# Predicting a line separation from a line width

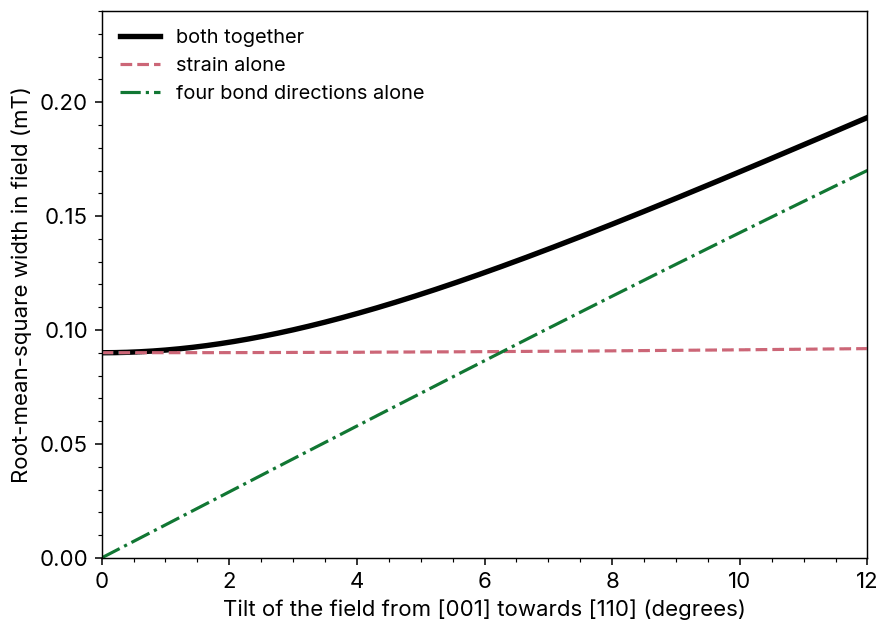

Silicon dangling bonds in oxidized porous silicon point along four crystal axes. With the magnetic field along [001], all four give one spin-resonance line. The curves show its calculated width at 9.5 GHz, for an assumed, rough strain spread. I propose using that width to predict a separation measured almost a right angle away, at [110].

## Why the width knows the separation

Each line shifts in proportion to the squared cosine between bond and field. For a small tilt $\delta$ (in radians), these squared cosines spread by $\tfrac23\delta$ (root mean square). With the field along [110], the bonds form two pairs whose squared cosines differ by $\tfrac23$. Hence

$$W_{\text{dir}}\approx\Delta B_{110}\,\delta,$$

where $W_{\text{dir}}$ is the green curve and $\Delta B_{110}$ the separation of the two lines at [110].

Find where green crosses the dashed strain curve. Dividing the height there by the tilt in radians gives about 0.8 mT, several times any width drawn.

An experiment sees only the black curve, but the contributions add as squares and strain stays nearly flat. The crossing is therefore the tilt at which black has grown by a factor of about $\sqrt2$.

## Measurements

1. Record the central line at tilts on both sides of [001], and obtain its root-mean-square width $W$ from the integrated absorption.
2. Plot $W^2$ against $\delta^2$. Small tilts, where black is almost level, fix the intercept; tilts beyond the crossing fix the slope, whose square root predicts $\Delta B_{110}$.
3. Turn the field to [110] and measure the separation directly.

Agreement would tie the broadening to bond direction. Other tilt-independent broadening would raise the intercept but leave the slope alone, so the intercept gives only an upper limit on strain.

If the values disagree, compare the areas of the two [110] lines: unequal areas mean unequally populated bond pairs, which change the slope without moving the lines.